Dear colleague,

The energy shift of a non-degenerate level in any order of perturbation theory can be written down directly, as a sum of matrix elements labelled by sequences of integers, and the number of these sequences is a Catalan number. I shall derive this formula, which is Bloch's, count its terms, turn the count into an error bound for you, and apply both to two and three Ising spins in a transverse field.

\textbf{Premises.} Let $H=H_0+\lambda V$ act on a space of finite dimension, with $H_0$ and $V$ Hermitian and $\lambda$ real. The orthonormal eigenvectors of $H_0$ are $|j\rangle$, with energies $E_j$. The level $E_0$ that we follow is non-degenerate; it need not be the lowest, and the other levels may be degenerate. Its distance from the nearest of them is $\Delta>0$. I define the projector $P=|0\rangle\langle 0|$ and the reduced resolvent
\begin{equation}
R=\sum_{j\neq 0}\frac{|j\rangle\langle j|}{E_0-E_j}.
\label{eq:R}
\end{equation}
Please note the order of the energies in the denominator, since it fixes the signs below. From the definition,
\begin{equation}
R(E_0-H_0)=(E_0-H_0)R=1-P,\qquad RP=PR=0.
\label{eq:Rprop}
\end{equation}
I write the perturbed energy as $E_0+\delta$, normalise the perturbed vector by $\langle 0|\psi\rangle=1$, and abbreviate $\langle 0|X|0\rangle$ as $\langle X\rangle$.

\textbf{The recursion.} The eigenvalue equation reads
\begin{equation}
(E_0-H_0)|\psi\rangle=(\lambda V-\delta)|\psi\rangle .
\label{eq:eigen}
\end{equation}
Multiplying it by $\langle 0|$ annihilates the left side, and multiplying it by $R$ turns the left side into $|\psi\rangle-|0\rangle$. Hence
\begin{equation}
\delta=\lambda\langle 0|V|\psi\rangle,\qquad
|\psi\rangle=|0\rangle+R(\lambda V-\delta)|\psi\rangle .
\label{eq:pair}
\end{equation}
Conversely, this pair implies the eigenvalue equation. The second member gives $\langle 0|\psi\rangle=1$ and, on multiplication by $E_0-H_0$, the projection of (\ref{eq:eigen}) with $1-P$; the first member then supplies the projection with $P$.

Now insert the power series
\begin{equation}
\delta=\sum_{n\ge 1}\lambda^nE^{(n)},\qquad
|\psi\rangle=\sum_{n\ge 0}\lambda^n|\psi_n\rangle,\qquad |\psi_0\rangle=|0\rangle ,
\label{eq:series}
\end{equation}
which I treat as formal until their convergence is proved below. The coefficient of $\lambda^n$ in the first member of (\ref{eq:pair}) is
\begin{equation}
E^{(n)}=\langle 0|V|\psi_{n-1}\rangle .
\label{eq:En}
\end{equation}
In the second member the product $\delta|\psi\rangle$ contributes $E^{(n-m)}|\psi_m\rangle$ for $m=0,\dots,n-1$. The term $m=0$ drops out because $R|0\rangle=0$. Eliminating the energies with (\ref{eq:En}), we obtain for $n\ge 1$
\begin{equation}
|\psi_n\rangle=RV|\psi_{n-1}\rangle-\sum_{m=1}^{n-1}R|\psi_m\rangle\langle 0|V|\psi_{n-1-m}\rangle ,
\label{eq:rec}
\end{equation}
where the sum is empty for $n=1$. This recursion determines each $|\psi_n\rangle$ from the earlier ones. Any family of vectors that starts with $|0\rangle$ and obeys it is therefore the perturbation series.

\textbf{Admissible sequences.} The recursion produces powers of $R$ and, with a minus sign, projectors $P$. One symbol covers both:
\begin{equation}
S(0)=-P,\qquad S(k)=R^k\quad (k\ge 1).
\label{eq:S}
\end{equation}
To a sequence $\mathbf k=(k_1,\dots,k_n)$ of non-negative integers I assign the vector
\begin{equation}
|\mathbf k\rangle=S(k_1)V\,S(k_2)V\cdots S(k_n)V|0\rangle
\label{eq:word}
\end{equation}
and the heights
\begin{equation}
h_0=0,\qquad h_p=k_1+\dots+k_p-p\quad (p=1,\dots,n).
\end{equation}
Call the sequence admissible if no height is negative and $h_n=0$, and let $A_n$ be the set of admissible sequences of length $n$. The set $A_0$ has one member, the empty sequence, whose vector is $|0\rangle$. Two properties follow at once. A non-empty admissible sequence has $k_1\ge 1$, because $h_1\ge 0$. Also, since $h_p-h_{p-1}=k_p-1$, the height falls by at most one in a step, and it falls precisely when $k_p=0$.

My claim is that
\begin{equation}
|\psi_n\rangle=\sum_{\mathbf k\in A_n}|\mathbf k\rangle ,
\label{eq:claim}
\end{equation}
with each admissible sequence occurring once. It holds for $n=0$. Suppose that it holds for all lengths below $n$, and divide $A_n$ into two classes according to the first entry.

In the first class $k_1=1$, so that $h_1=0$. The remaining entries $\mathbf b=(k_2,\dots,k_n)$ have the heights $h_2,\dots,h_n$ and form a member of $A_{n-1}$. Conversely, putting a 1 in front of any member of $A_{n-1}$ gives a sequence of this class. Since $|\mathbf k\rangle=RV|\mathbf b\rangle$, the class sums to $RV|\psi_{n-1}\rangle$, the first term of (\ref{eq:rec}).

In the second class $k_1\ge 2$, so that $h_1\ge 1$. As $h_n=0$, the height returns to zero for a first time at some position $m+1$, with $1\le m\le n-1$. It cannot fall by more than one, so $h_m=1$ and $k_{m+1}=0$. The sequence therefore has the form
\begin{equation}
\mathbf k=(a_1+1,\,a_2,\dots,a_m,\;0,\;b_1,\dots,b_{n-1-m}).
\label{eq:split}
\end{equation}
The heights of $\mathbf a=(a_1,\dots,a_m)$ are $h_1-1,\dots,h_m-1$. They are non-negative and end in zero, so $\mathbf a$ belongs to $A_m$. The heights of $\mathbf b$ are $h_{m+2},\dots,h_n$, so $\mathbf b$ belongs to $A_{n-1-m}$. Conversely, take any $m$ in the stated range and any such $\mathbf a$ and $\mathbf b$. The sequence (\ref{eq:split}) built from them has positive heights up to position $m$, height zero at $m+1$, and the heights of $\mathbf b$ thereafter. It is admissible, it begins with $a_1+1\ge 2$, and cutting it at its first return to zero recovers the same $m$, $\mathbf a$ and $\mathbf b$. The second class is thus in one-to-one correspondence with these triples.

Because $a_1\ge 1$, we have $S(a_1+1)=R\,S(a_1)$. The zero in (\ref{eq:split}) inserts $-|0\rangle\langle 0|$, which closes the vector on its left and opens a matrix element on its right:
\begin{equation}
|\mathbf k\rangle=-R|\mathbf a\rangle\,\langle 0|V|\mathbf b\rangle .
\end{equation}
By the induction hypothesis, the sums over $\mathbf a$ and $\mathbf b$ turn this into $-R|\psi_m\rangle\langle 0|V|\psi_{n-1-m}\rangle$. The sum over $m$ is then the second term of (\ref{eq:rec}). The two classes together reproduce the recursion, which proves (\ref{eq:claim}).

\textbf{Bloch's formula.} Substituting (\ref{eq:claim}) for $|\psi_{n-1}\rangle$ in (\ref{eq:En}) gives
\begin{equation}
E^{(n)}=\sum_{\mathbf k\in A_{n-1}}\langle 0|V\,S(k_1)\,V\cdots V\,S(k_{n-1})\,V|0\rangle ,
\label{eq:bloch}
\end{equation}
where the sum runs over non-negative integers with
\begin{equation}
k_1+\dots+k_{n-1}=n-1,\qquad k_1+\dots+k_p\ge p\quad (p=1,\dots,n-1).
\end{equation}
To read off a term, cut the product at each zero and attach one minus sign per cut. The empty sequence gives the first order and $(1)$ the second. The third comes from $(1,1)$ and $(2,0)$, and the fourth from $(1,1,1)$, $(1,2,0)$, $(2,1,0)$, $(2,0,1)$ and $(3,0,0)$:
\begin{equation}
\begin{aligned}
E^{(1)}&=\langle V\rangle,\qquad E^{(2)}=\langle VRV\rangle,\\
E^{(3)}&=\langle VRVRV\rangle-\langle VR^2V\rangle\langle V\rangle,\\
E^{(4)}&=\langle VRVRVRV\rangle-\langle VRVR^2V\rangle\langle V\rangle-\langle VR^2VRV\rangle\langle V\rangle\\
&\quad-\langle VR^2V\rangle\langle VRV\rangle+\langle VR^3V\rangle\langle V\rangle^2 .
\end{aligned}
\end{equation}

\textbf{The number of terms.} Let $c_n$ be the number of members of $A_n$, so that $c_0=1$ and (\ref{eq:bloch}) has $c_{n-1}$ terms. Here each sequence counts as a term, even if its value vanishes or equals that of another. The first class above has $c_{n-1}=c_0c_{n-1}$ members, and the second has $c_mc_{n-1-m}$ for each $m$ from 1 to $n-1$. Thus
\begin{equation}
c_n=\sum_{m=0}^{n-1}c_m\,c_{n-1-m}\qquad (n\ge 1).
\end{equation}
For the generating function $f(x)=\sum_{n\ge 1}c_{n-1}x^n$, the right side is the coefficient of $x^{n+1}$ in $f^2$. The recurrence and $c_0=1$ are therefore equivalent to $f=x+f^2$, whose root with $f(0)=0$ is
\begin{equation}
f(x)=\frac{1-\sqrt{1-4x}}{2}.
\label{eq:f}
\end{equation}
The binomial series, convergent for $|x|<1/4$, gives its coefficients:
\begin{equation}
c_{n-1}=-\frac12\binom{1/2}{n}(-4)^n=\frac{2^{n-1}(2n-3)!!}{n!}=\frac{(2n-2)!}{n!\,(n-1)!}.
\label{eq:catalan}
\end{equation}
The last step uses $(2n-2)!=2^{n-1}(n-1)!\,(2n-3)!!$, with $(-1)!!=1$. These are the Catalan numbers: the energies of orders $n=1,\dots,6$ have 1, 1, 2, 5, 14 and 42 terms.

\textbf{Convergence and an error bound.} Let $v$ be the operator norm of $V$, that is, the largest modulus of its eigenvalues. The norm of $S(k)$ is $\Delta^{-k}$, also for $k=0$. The entries of a member of $A_n$ add up to $n$, so its vector has norm at most $(v/\Delta)^n$. Counting the terms gives
\begin{equation}
\|\psi_n\|\le c_n\left(\frac{v}{\Delta}\right)^n,\qquad
|E^{(n)}|\le c_{n-1}\,\Delta\left(\frac{v}{\Delta}\right)^n .
\end{equation}
By comparison with the series for $f$, both series (\ref{eq:series}) converge absolutely when
\begin{equation}
x=\frac{|\lambda|v}{\Delta}<\frac14 .
\label{eq:cond}
\end{equation}
They may then be multiplied term by term, so their sums satisfy (\ref{eq:pair}) and hence the eigenvalue equation. Moreover $|\delta|\le\Delta f(x)<\Delta/2$. By Weyl's inequality for Hermitian matrices, the ordered eigenvalues of $H$ differ from those of $H_0$ by at most $|\lambda|v<\Delta/4$, which keeps every other level more than $3\Delta/4$ away from $E_0$. The sum is consequently the level that grows out of $E_0$. If you stop at order $N$, the omitted terms obey
\begin{equation}
\Bigl|\delta-\sum_{n=1}^{N}\lambda^nE^{(n)}\Bigr|\le B_N=\Delta\Bigl[f(x)-\sum_{n=1}^{N}c_{n-1}x^n\Bigr].
\label{eq:bound}
\end{equation}

\textbf{The Ising dimer and trimer.} Take $L=2$ or $L=3$ spins, set $\lambda=1$, and let
\begin{equation}
H_0=-\Gamma\sum_{i=1}^{L}\sigma_i^x,\qquad V=-J\sum_{\text{bonds }ij}\sigma_i^z\sigma_j^z ,
\end{equation}
with Pauli matrices $\sigma$ and positive energies $\Gamma$ and $J$. The dimer has one bond, and the trimer has the three bonds of a triangle. The state $|0\rangle$ with all spins along $+x$ is non-degenerate, with $E_0=-L\Gamma$. Each reversed spin costs $2\Gamma$, and each bond operator reverses its two spins.

For the dimer let $|1\rangle$ be the state with both spins reversed; $V$ exchanges it with $|0\rangle$, with amplitude $-J$. For the trimer let $|1\rangle$ be the normalised sum of the three states with two spins reversed. Acting on one of these, one bond restores $|0\rangle$ and the other two bonds produce the other two states. In both systems, therefore,
\begin{equation}
V|0\rangle=w|1\rangle,\qquad V|1\rangle=w|0\rangle+d|1\rangle ,
\end{equation}
with $w=-J$, $d=0$ for the dimer and $w=-\sqrt3\,J$, $d=-2J$ for the trimer. The plane spanned by $|0\rangle$ and $|1\rangle$ is invariant under $H_0$ and $V$, so we may apply our results within it. There $\Delta=4\Gamma$ and $R=-|1\rangle\langle 1|/\Delta$. The eigenvalues of $V$ are $\pm J$ for the dimer and $-3J$, $J$ for the trimer, in the plane as in the full space, so $v=J$ and $v=3J$ respectively.

Since $\langle V\rangle=0$, the first order vanishes, as does each term whose sequence ends in a zero or contains two adjacent zeros. A surviving term of order $n$ with $z$ zeros splits into $z+1$ factors. Each factor leaves $|0\rangle$ once and returns once, which gives $w^2$, and each remaining $V$ gives $d$. With the resolvents and the signs of the cuts, the term equals
\begin{equation}
(-1)^{n-1+z}\,\frac{w^{2z+2}\,d^{\,n-2z-2}}{\Delta^{n-1}} .
\end{equation}
The sequence of ones survives in each order from the second on. In fourth order it is joined by $(2,0,1)$, and in fifth order by $(2,0,1,1)$, $(1,2,0,1)$ and $(2,1,0,1)$. In sixth order a single zero can stand in position 2, 3 or 4, with a 2 in any earlier position, which makes $1+2+3=6$ sequences; two zeros occur in $(2,0,2,0,1)$ and $(3,0,1,0,1)$. Bloch's formula thus yields
\begin{equation}
\begin{aligned}
E^{(2)}&=-\frac{w^2}{\Delta},\qquad E^{(3)}=\frac{w^2d}{\Delta^2},\qquad E^{(4)}=\frac{w^4-w^2d^2}{\Delta^3},\\
E^{(5)}&=\frac{w^2d^3-3w^4d}{\Delta^4},\qquad E^{(6)}=\frac{-w^2d^4+6w^4d^2-2w^6}{\Delta^5}.
\end{aligned}
\label{eq:orders}
\end{equation}
You can check these against the secular equation in the plane, $\delta(\delta-\Delta-d)=w^2$. Its lower root is
\begin{equation}
\delta=\tfrac12\Bigl[\Delta+d-\sqrt{(\Delta+d)^2+4w^2}\Bigr],
\label{eq:root}
\end{equation}
and expanding it jointly in $w$ and $d$ reproduces (\ref{eq:orders}). For the two systems it becomes
\begin{equation}
\delta_{\rm dimer}=2\Gamma-\sqrt{4\Gamma^2+J^2},\qquad
\delta_{\rm trimer}=2\Gamma-J-2\sqrt{\Gamma^2-\Gamma J+J^2}.
\end{equation}

For numbers I assume the model parameters $\Gamma=10$ meV and $J=2$ meV. Then $x=0.050$ for the dimer and $x=0.15$ for the trimer, and both satisfy (\ref{eq:cond}). In the full spin space the first excited level of $H_0$ lies $2\Gamma$ above $E_0$. As $v<2\Gamma$, Weyl's inequality keeps all levels but the lowest above $E_0$, so the negative root (\ref{eq:root}) is the shift of the ground state. The partial sums through order $N$, in meV, are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & terms in order $N$ & terms free of $\langle V\rangle$ & dimer & trimer\\
\hline
2 & 1 & 1 & $-0.100000000$ & $-0.300000000$\\
3 & 2 & 1 & $-0.100000000$ & $-0.330000000$\\
4 & 5 & 2 & $-0.099750000$ & $-0.330750000$\\
5 & 14 & 4 & $-0.099750000$ & $-0.330375000$\\
6 & 42 & 9 & $-0.099751250$ & $-0.330303750$\\
\hline
\multicolumn{3}{c}{root of the secular equation} & $-0.099751242$ & $-0.330302780$\\
\hline
\end{tabular}
\end{center}

The odd orders leave the dimer's sum unchanged, because each of their surviving terms contains an odd power of $d$, and $d=0$ there. After sixth order the dimer's sum differs from the root by $7.8 \times 10^{-9}$ meV, within its bound $B_6=4.9 \times 10^{-6}$ meV, and the trimer's sum differs by $9.7 \times 10^{-7}$ meV, within its bound $B_6=0.018$ meV.

The error after sixth order is plotted with its bound $B_6$ for both systems as a function of $J$, at fixed $\Gamma=10$ meV, almost up to $J=\Gamma/3=3.33$ meV, where the trimer reaches $x=1/4$. You can see that each error stays orders of magnitude below its bound throughout, since the bound counts every sequence at its largest possible size and allows for no cancellation. The dip in the trimer's error marks the coupling at which its partial sum crosses the root (\ref{eq:root}).

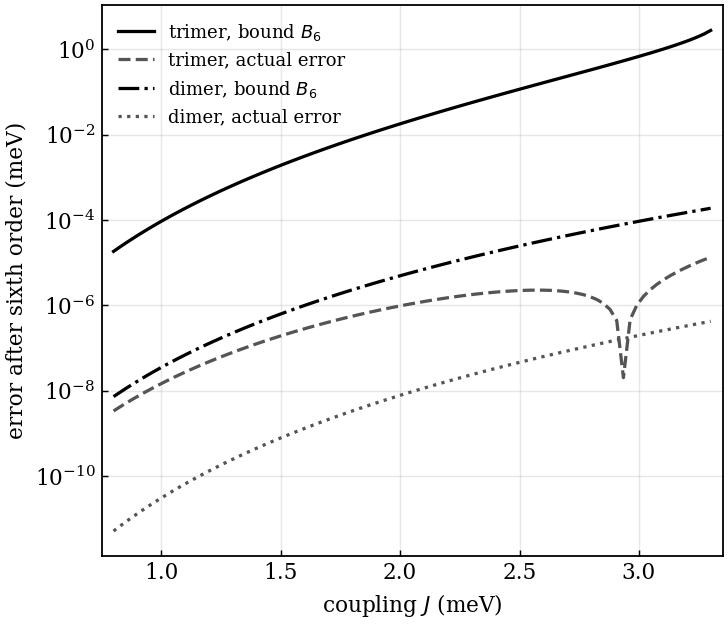

With best regards